SYMMETRISING A WANNIER HAMILTONIAN BY A GROUP AVERAGE

A Wannier Hamiltonian from numerical work may break the symmetry of its crystal. This guide derives the average over the group that restores it, shows that the average gives the nearest symmetric Hamiltonian, and counts the free hoppings. At each "Predict", cover the lines below it and answer first.

1. Premises and conventions

The Wannier functions |R,i,a⟩ are orthonormal. R is a lattice vector, i a site at τ_i in the cell, and a an orbital on that site. H is Hermitian and invariant under lattice translations, with blocks

H_ij(R)_ab = ⟨0,i,a|H|R,j,b⟩,  H_ij(R)† = H_ji(−R).

A space-group operation g = {W|w} sends r to Wr + w. It sends sites to sites of the same kind:

gτ_i = τ_gi + L_i, with L_i a lattice vector.

The Wannier space is mapped onto itself by the unitary operators U_g, with U_g U_h = U_gh (no spin), and

U_g|R,j,b⟩ = Σ_c |WR + L_j, gj, c⟩ D_j(g)_cb.

The cell label follows from g(R + τ_j) = WR + τ_gj + L_j. Each D_j(g) is unitary because U_g is.

G is the space group modulo lattice translations, a finite group of order |G|. One representative g is used per element. The family of blocks is kept on a finite set B of triples (i,j,R) that is closed under G and under (i,j,R) → (j,i,−R).

2. How one operation acts on the blocks

Define T_g H = U_g† H U_g. H is symmetric when T_g H = H for all g.

Predict: which lattice vector appears in the transformed block?

Insert the action of U_g on both sides:

⟨0,i,a|U_g† H U_g|R,j,b⟩ = Σ_cd [D_i(g)_ca]* ⟨L_i,gi,c|H|WR+L_j,gj,d⟩ D_j(g)_db.

Translation invariance leaves the difference of the two cell labels:

(T_g H)_ij(R) = D_i(g)† H_gi,gj(WR + L_j − L_i) D_j(g).

Another representative of the same element adds one common lattice vector to L_i and L_j, which cancels. So T_g is well defined on G.

Check the shift on a chain of unit period with s orbitals at τ_A = 0 and τ_B = 1/2, under inversion. Here L_A = 0, and −1/2 = 1/2 − 1 gives L_B = −1. Hence H_AB(R) is replaced by H_AB(−R−1). The bond length R + 1/2 becomes −R − 1/2, as inversion requires.

3. The average is a projector

Define

P = (1/|G|) Σ_g T_g.

Predict: what happens to P when one more T_h is applied?

From the definition, T_h T_g H = U_h† U_g† H U_g U_h = T_gh H. As g runs through G, so does gh. Therefore T_h P = P for every h, and averaging this over h gives P² = P.

T_h P = P also says that PH is symmetric. Conversely, if H is symmetric, every term of the average equals H, so PH = H. The range of P is thus the set of symmetric families.

4. The projector is orthogonal

Use the Frobenius inner product per cell,

⟨A,B⟩ = Σ_(i,j,R) Tr[A_ij(R)† B_ij(R)],  ‖A‖² = ⟨A,A⟩.

In ⟨T_g A, T_g B⟩ the factors D_i D_i† and D_j D_j† reduce to unit matrices, the second one by cyclicity of the trace. The map (i,j,R) → (gi, gj, WR+L_j−L_i) is a permutation of the finite set of triples, its inverse coming from g⁻¹. Hence ⟨T_g A, T_g B⟩ = ⟨A,B⟩.

So the adjoint of T_g is its inverse, the operator belonging to g⁻¹. Summing over g also sums over g⁻¹, and P equals its own adjoint.

Predict: why does this make PH the nearest symmetric family?

Let S be any symmetric family. Then PH − S is symmetric, and

⟨H − PH, PH − S⟩ = ⟨H − PH, P(PH − S)⟩ = ⟨P(H − PH), PH − S⟩ = 0.

The cross terms vanish, which leaves

‖H − S‖² = ‖H − PH‖² + ‖PH − S‖².

The right side is smallest for S = PH and for no other S. Since U_g† H U_g is Hermitian when H is, PH is a Hermitian Hamiltonian.

5. Counting by traces

A projector has eigenvalues 0 and 1, so its trace is the dimension of its range:

n = (1/|G|) Σ_g tr T_g.

The trace of T_g collects the triples that g leaves in place. On such a triple, X → D_i† X D_j has trace [tr D_i(g)]* tr D_j(g).

This n is a complex dimension of families without the Hermitian condition. Each family is X + iY with unique Hermitian X and Y, and T_g preserves that split. A real basis of the symmetric Hermitian families is therefore a complex basis of all symmetric families. So n is also the number of real parameters of a symmetric Hermitian H.

6. Adding time reversal

Let H also commute with spinless time reversal K, an antiunitary operator with K² = 1, and let the Wannier functions be real, K|R,i,a⟩ = |R,i,a⟩. Antiunitarity means ⟨Kφ|Kψ⟩ = ⟨φ|ψ⟩*. With φ = |0,i,a⟩ and ψ = H|R,j,b⟩ this gives

H_ij(R)_ab = [H_ij(R)_ab]*.

All blocks are real. The spatial operations commute with K, so the D matrices are real too.

Predict: does the trace formula of section 5 still give the number of parameters?

It needs one more average. In the real space of real families, Hermiticity is the condition θH = H with

(θH)_ij(R) = H_ji(−R)ᵀ.

θ squares to 1, preserves the inner product and commutes with every T_g. So ½(1 + θ)P is the orthogonal projector onto real, Hermitian, symmetric families, and the count is

n_K = (1/2|G|) Σ_g (tr T_g + tr θT_g).

For one site per cell, placed at the origin and fixed by g with w = 0, let n₊(g) and n₋(g) be the numbers of kept R with WR = R and WR = −R. The map X → DᵀXD has trace (tr D)². The map X → DᵀXᵀD has the diagonal coefficient D_ba D_ab for X_ab, and these sum to tr D². Thus

tr T_g = n₊(g) [tr D(g)]²,  tr θT_g = n₋(g) tr[D(g)²].

7. The three-band model of monolayer MoS2

The model has one metal site per cell on a triangular lattice of spacing a, with real orbitals in the order z², xy, x²−y². Sulfur pairs sit above and below the centres of the upward triangles. Let C be the rotation by a third of a turn about a metal site, and let b₁ = a(1,0), b₂ = Cb₁, b₃ = Cb₂. The nearest neighbours are ±b₁, ±b₂, ±b₃.

C and the mirror m: x → −x generate a group of six operations. The horizontal mirror leaves all R and all three orbitals unchanged, so including it repeats each term of the average and changes nothing.

The pair 2xy, x²−y² has equal normalisation. Evaluating it at the back-rotated point gives the columns of D(C):

D(C) = [1, 0, 0; 0, −1/2, −√3/2; 0, √3/2, −1/2],
M = D(m) = [1, 0, 0; 0, −1, 0; 0, 0, 1].

Semicolons separate rows.

Predict: how many nearest-neighbour parameters survive, without and with time reversal?

The identity has n₊ = 6 and n₋ = 0. The two rotations have n₊ = n₋ = 0. Each of the three mirrors reverses one pair ±b and exchanges the others, so n₊ = 0 and n₋ = 2. With tr 1 = 3 and M² = 1,

n = 6·3²/6 = 9,
n_K = (6·3² + 3·2·3)/(2·6) = 6.

On site, R = 0 gives n₊ = n₋ = 1 for all g. With tr D(C) = 0 and tr M = 1, the sum of (tr D)² is 3² + 3. The rotations have tr D² = 0, so the sum of tr D² is 3 + 3·3. Both sums are twice the group order, and n_K = 2: one energy for z² and one for the pair.

The six hoppings can be named. Write S for the symmetric H(b₁). Since m sends b₁ to −b₁, S = M H(−b₁) M = M Sᵀ M, hence

S = [t₀, t₁, t₂; −t₁, t₁₁, t₁₂; t₂, −t₁₂, t₂₂].

8. Numerical illustration

Take these assumed raw hoppings in meV. They are real, and H(−b) = H(b)ᵀ.

A₁ = H(b₁):
[-175, 412, 391; -396, 231, 335; 408, -347, 52]
A₂ = H(b₂):
[-188, -539, 152; -151, 94, 262; -552, -415, 187]
A₃ = H(b₃):
[-181, 139, -551; 553, 109, 402; 141, -276, 171]

The on-site energies are also assumed: 1050 meV for z² and 2100 meV for each of the other two orbitals. They already have the symmetric form.

Write D for D(C). The three rotations, identity included, contribute

Q = (A₁ + Dᵀ A₂ D + D A₃ Dᵀ)/3.

The three mirrors read the reversed bonds, which are transposes, and contribute M Qᵀ M. Therefore

S = ½(Q + M Qᵀ M).

The result, in meV, is

t₀ = -181.3, t₁ = 403.0, t₂ = 400.1,
t₁₁ = 223.7, t₁₂ = 339.5, t₂₂ = 57.6.

The other bonds follow as H(b₂) = D S Dᵀ and H(b₃) = Dᵀ S D. Summed over all six neighbours, the raw hoppings have Frobenius norm 2402.8 meV, and the distance to the symmetric set is 50.2 meV. By section 4, every other symmetric set lies farther away.

Predict: what happens to the upper two levels at k = 0?

With H(k) = Σ_R exp(ik·R) H(R), on-site term included, k = 0 adds all blocks. The raw data give upper levels split by 91.7 meV. In the symmetric sum, 1 + D + D² vanishes on the xy, x²−y² pair, which removes its coupling to z². Within the pair, the rotations average the symmetric part of the block to (t₁₁ + t₂₂)/2 times the unit matrix, and adding the transposes cancels the antisymmetric part. Six neighbours then give

E(pair) = ε₂ + 3(t₁₁ + t₂₂) = 2944.0 meV, twice,

where ε₂ is the on-site energy of the pair. The group average has restored the degeneracy in this model.

The two symmetrised levels meet at k = 0, where the raw ones stay 91.7 meV apart. The curves are the upper two levels of H(k) for k = (k_x, 0), parallel to b₁, from the raw hoppings and from their group average. The on-site energies are held at 1050 meV for z² and 2100 meV for the pair.

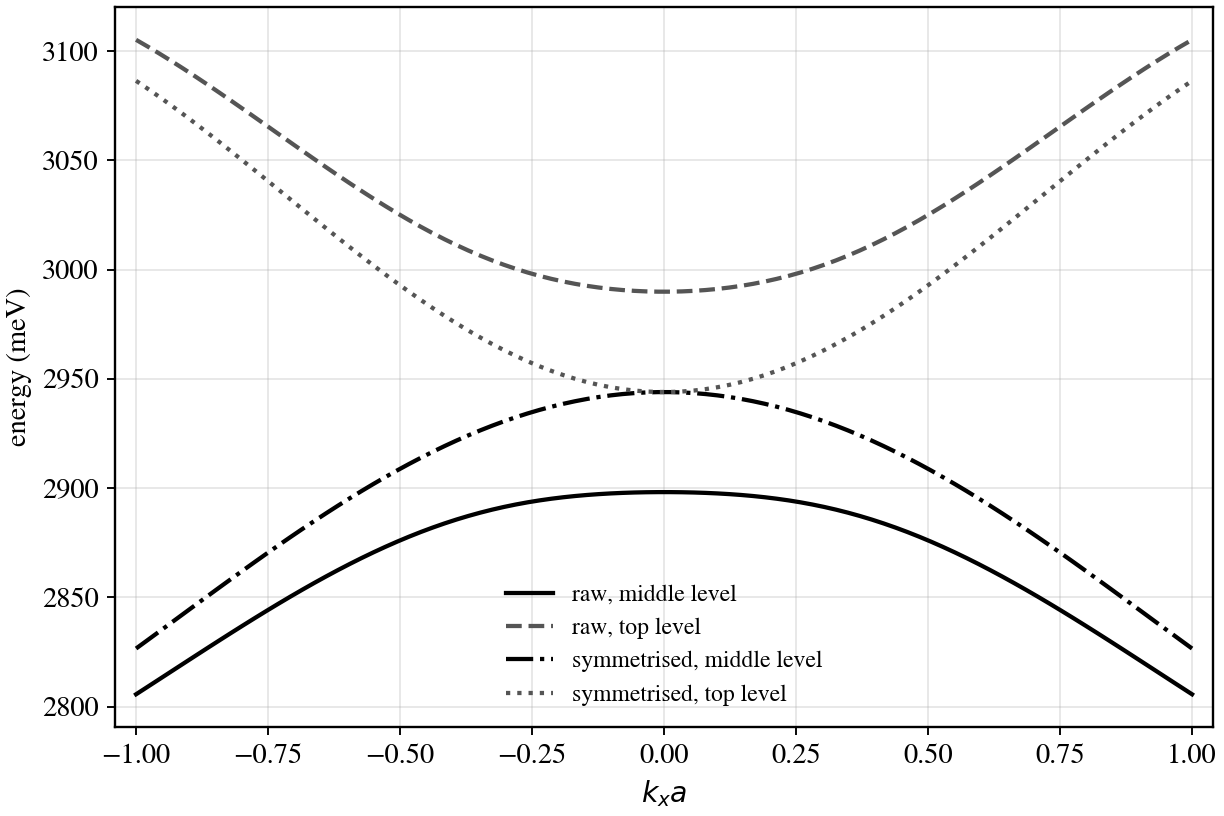

